# Mean stress in an elliptical line: independent of the aspect ratio

A metal line that contracts more than its surroundings is left in tension after cooling. For an elliptical line with the same isotropic elastic constants as an infinite surrounding solid, the three normal stresses are

$$
\sigma_i=\frac{E\,\Delta\alpha\,\Delta T}{1-\nu}\,(1-n_i),\qquad n_x=\frac{b}{a+b},\quad n_y=\frac{a}{a+b},\quad n_z=0 ,
$$

and their mean, $2E\,\Delta\alpha\,\Delta T/[3(1-\nu)]$, does not contain $a/b$. The derivation below starts from linear elasticity.

## Premises and conventions

1. The line runs along $z$ without end and fills $x^2/a^2+y^2/b^2<1$. Here $a$ is the half-width and $b$ the half-thickness.
2. Line and surroundings are linear elastic and isotropic, with the same Young's modulus $E$ and Poisson ratio $\nu$, where $0<\nu<1/2$. Strains are small.
3. The interface stays bonded. There is no plastic flow, diffusion or void.
4. The whole body is free of stress at $T_0$ and is cooled uniformly to $T$. We write $\Delta T=T_0-T>0$ and $\Delta\alpha=\alpha_{\rm line}-\alpha_{\rm sur}$, with constant expansion coefficients.
5. Displacements $\mathbf u$ are measured from the state that the surroundings would reach by free contraction. They do not depend on $z$, and they tend to zero far from the line.

Tensile stress is positive. The Lamé constants and the bulk modulus are

$$
\lambda=\frac{E\nu}{(1+\nu)(1-2\nu)},\qquad \mu=\frac{E}{2(1+\nu)},\qquad \kappa=\lambda+\tfrac23\mu=\frac{E}{3(1-2\nu)} .
$$

## Step 1: Hooke's law with a misfit

Cut free, the line would shrink relative to the surroundings by the strain $\varepsilon_m=\Delta\alpha\,\Delta T$ in every direction. Its stress-free strain is therefore $-\varepsilon_m\delta_{ij}$. Stress comes from the total strain minus the stress-free strain. With $\chi=1$ in the line and $\chi=0$ outside,

$$
\sigma_{ij}=\lambda\,\varepsilon_{kk}\,\delta_{ij}+2\mu\,\varepsilon_{ij}+3\kappa\varepsilon_m\,\chi\,\delta_{ij},
$$

because $3\lambda+2\mu=3\kappa$. Repeated indices are summed.

## Step 2: Reduction to one potential

Try a displacement that is a gradient,

$$
\mathbf u=-\beta\,\varepsilon_m\nabla\psi(x,y),\qquad \nabla^2\psi=\chi ,
$$

with $\nabla\psi$ continuous and vanishing at infinity. The strain is $\varepsilon_{ij}=-\beta\varepsilon_m\,\partial_i\partial_j\psi$, so $\varepsilon_{kk}=-\beta\varepsilon_m\chi$.

**Equilibrium inside each region.** The divergence of the stress is

$$
\partial_j\sigma_{ij}=-\beta\varepsilon_m(\lambda+2\mu)\,\partial_i\nabla^2\psi ,
$$

which vanishes because $\nabla^2\psi$ is constant in each region.

**Equilibrium at the interface.** Let $\mathbf m$ be the unit normal, and let square brackets denote the value inside minus the value outside. Since $\nabla\psi$ is continuous, its derivatives along the interface are continuous too. The jump of the symmetric matrix $\partial_i\partial_j\psi$ must then have the form $c\,m_im_j$. Its trace is the jump of $\nabla^2\psi$, so $c=1$. The traction jump becomes

$$
[\sigma_{ij}]m_j=\varepsilon_m\left\{3\kappa-\beta(\lambda+2\mu)\right\}m_i .
$$

It vanishes if

$$
\beta=\frac{3\kappa}{\lambda+2\mu}=\frac{1+\nu}{1-\nu}.
$$

**Uniqueness.** The difference of two solutions satisfies the elastic equations without misfit in the whole plane. Each of its components is then biharmonic and tends to zero at infinity. By Liouville's theorem for biharmonic functions it is zero, so the gradient solution is the solution.

## Step 3: The potential of an ellipse

Inside the line, try

$$
\psi=\tfrac12\left(n_xx^2+n_yy^2\right)+\text{const},\qquad n_x+n_y=1 ,
$$

where the condition on the sum gives $\nabla^2\psi=1$. We now have to find an outer field that joins it.

Let $\zeta=x+iy$ and $g=\partial_x\psi-i\,\partial_y\psi$. Outside, $\nabla^2\psi=0$ together with the equality of mixed derivatives gives the Cauchy–Riemann equations for $g$. Thus $g$ has to be an analytic function of $\zeta$ that vanishes at infinity. Describe the outside by

$$
\zeta=\tfrac12\left[(a+b)\,w+\frac{a-b}{w}\right],\qquad |w|\ge1 .
$$

On $w=e^{i\theta}$ this gives $x=a\cos\theta$, $y=b\sin\theta$, which is the interface. Two different points $w_1,w_2$ could share one $\zeta$ if $w_1w_2=(a-b)/(a+b)$. The right side has modulus below 1, so this cannot happen for $|w|\ge1$. The map is one-to-one, and $1/w$ is an analytic function of $\zeta$ outside the line.

Take $g=C/w$ outside. Continuity of $\nabla\psi$ on the interface demands

$$
C(\cos\theta-i\sin\theta)=n_x a\cos\theta-i\,n_y b\sin\theta
$$

for every $\theta$, hence $n_xa=n_yb=C$. With $n_x+n_y=1$,

$$
n_x=\frac{b}{a+b},\qquad n_y=\frac{a}{a+b},\qquad C=\frac{ab}{a+b}.
$$

Far away $w\to2\zeta/(a+b)$, so $g\to ab/(2\zeta)$, which vanishes as required. The integral of $g\,d\zeta$ around the line is $i\pi ab$. Its real part, the circulation of $\nabla\psi$, is zero, so $\psi$ is single-valued. All conditions of Step 2 are met.

## Step 4: The stresses in the line

Inside, the second derivatives of $\psi$ are $n_x$, $n_y$ and, because nothing depends on $z$, $n_z=0$. The mixed derivatives vanish, so there is no shear stress on the planes normal to the axes. The normal stresses are

$$
\sigma_i=\varepsilon_m\left(3\kappa-\lambda\beta-2\mu\beta n_i\right).
$$

The condition on $\beta$ gives $3\kappa-\lambda\beta=2\mu\beta$. Therefore

$$
\sigma_i=2\mu\beta\,\varepsilon_m(1-n_i)=\frac{E\,\Delta\alpha\,\Delta T}{1-\nu}\,(1-n_i),
$$

where $2\mu\beta=E/(1-\nu)$ was used. Each stress is uniform over the cross-section.

## Step 5: The mean stress

The factors obey $n_x+n_y+n_z=1$, so the three values of $1-n_i$ add up to 2:

$$
\boxed{\;\sigma_m=\frac{\sigma_x+\sigma_y+\sigma_z}{3}=\frac{2E\,\Delta\alpha\,\Delta T}{3(1-\nu)}\;}
$$

The aspect ratio has dropped out. The reason is visible in the trace of Hooke's law:

$$
\sigma_m=\kappa\varepsilon_{kk}+3\kappa\varepsilon_m=\kappa\varepsilon_m(3-\beta).
$$

The mean stress needs $\nabla^2\psi=1$, while the individual stresses need the separate second derivatives.

This second form also covers other cross-sections. For any bounded cross-section with a smooth boundary, the logarithmic potential of a uniformly filled area supplies a $\psi$ with the properties used in Step 2. The mean stress then has the boxed value at every point of the line, even where the individual stresses vary.

## What the shape does change

Write $s=E\,\Delta\alpha\,\Delta T/(1-\nu)$. Since $n_x+n_y=1$,

$$
\sigma_x=s\,n_y,\qquad \sigma_y=s\,n_x,\qquad \sigma_z=s .
$$

Widening the line at fixed thickness moves tension from the thickness direction $y$ to the width direction $x$, and the sum stays fixed. In the thin-film limit $a/b\to\infty$,

$$
\sigma_x\to s,\qquad \sigma_y\to0,\qquad \sigma_z=s .
$$

This is the equal biaxial stress of a film with a stress-free normal direction. Its mean is $2s/3$, in agreement with the boxed result.

The von Mises stress, which measures the deviation from equal triaxial tension, is

$$
\sigma_{\rm vM}=\sqrt{\tfrac12\left[(\sigma_x-\sigma_y)^2+(\sigma_y-\sigma_z)^2+(\sigma_z-\sigma_x)^2\right]}=|s|\sqrt{1-3n_xn_y}.
$$

It equals $|s|/2$ for a circular line and tends to $|s|$ in the film limit. Two lines with equal mean stress can thus differ by up to a factor of 2 in von Mises stress.

The plot below shows the three normal stresses, their mean and the von Mises stress against $a/b$, all divided by a fixed $s>0$. As the line widens, $\sigma_x$ rises by as much as $\sigma_y$ falls, so the mean stays level while the von Mises stress climbs towards $s$.

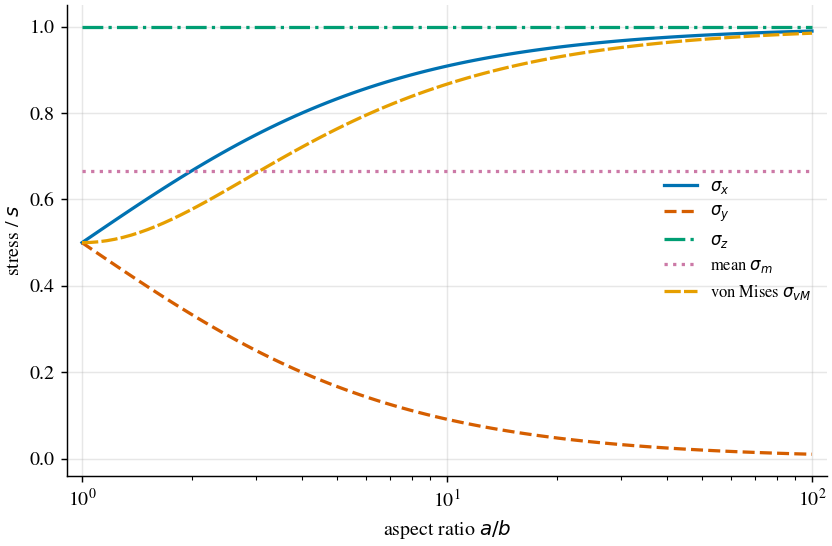

## Numerical illustration: a very wide Al strip

Consider an elliptical strip with $a/b=50$, free of stress at 600 K and cooled to 300 K. The model gives the line the elastic constants and expansion of Al, and gives the surroundings the same elastic constants with an assumed expansion coefficient of 3 ppm/K.

**Expansion.** The compiled value for Al is 23.1 ppm/K at 293 K (Kaye and Laby Online, NPL). It is held constant over the cooling interval. The misfit strain is

$$
\varepsilon_m=\Delta\alpha\,\Delta T=0.603\ \%.
$$

**Elastic constants.** The compiled room-temperature values for Al are $C_{11}=106.75$ GPa, $C_{12}=60.41$ GPa and $C_{44}=28.34$ GPa (D. N. Blaschke). The isotropic model uses their Voigt average, the mean of the stiffness tensor over all crystal orientations. This average preserves the two invariants

$$
C_{iijj}=3C_{11}+6C_{12}=9\lambda+6\mu,\qquad C_{ijij}=3C_{11}+6C_{44}=3\lambda+12\mu .
$$

Solving for the moduli gives

$$
\kappa=\frac{C_{11}+2C_{12}}{3}=75.9\ \text{GPa},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5}=26.3\ \text{GPa},
$$

and from these

$$
E=\frac{9\kappa\mu}{3\kappa+\mu}=70.7\ \text{GPa},\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}=0.345.
$$

**Stresses.** The scale is $s=E\varepsilon_m/(1-\nu)=650$ MPa. The strip has $n_x=0.0196$ and $n_y=0.980$. The table compares it with a circular line and with the film limit, all stresses in MPa.

| Cross-section | $\sigma_x$ | $\sigma_y$ | $\sigma_z$ | $\sigma_m$ | $\sigma_{\rm vM}$ |
|---|---|---|---|---|---|
| circle, $a/b=1$ | 325 | 325 | 650 | 433 | 325 |
| strip, $a/b=50$ | 637 | 12.7 | 650 | 433 | 631 |
| film limit | 650 | 0 | 650 | 433 | 650 |

The width stress of the strip lies below its film value by the fraction $n_x$, or 1.96 %. The same amount of stress, 12.7 MPa, remains in the thickness direction. The mean stress is therefore 433 MPa in all three rows. These are stresses of the elastic model with its assumed surroundings.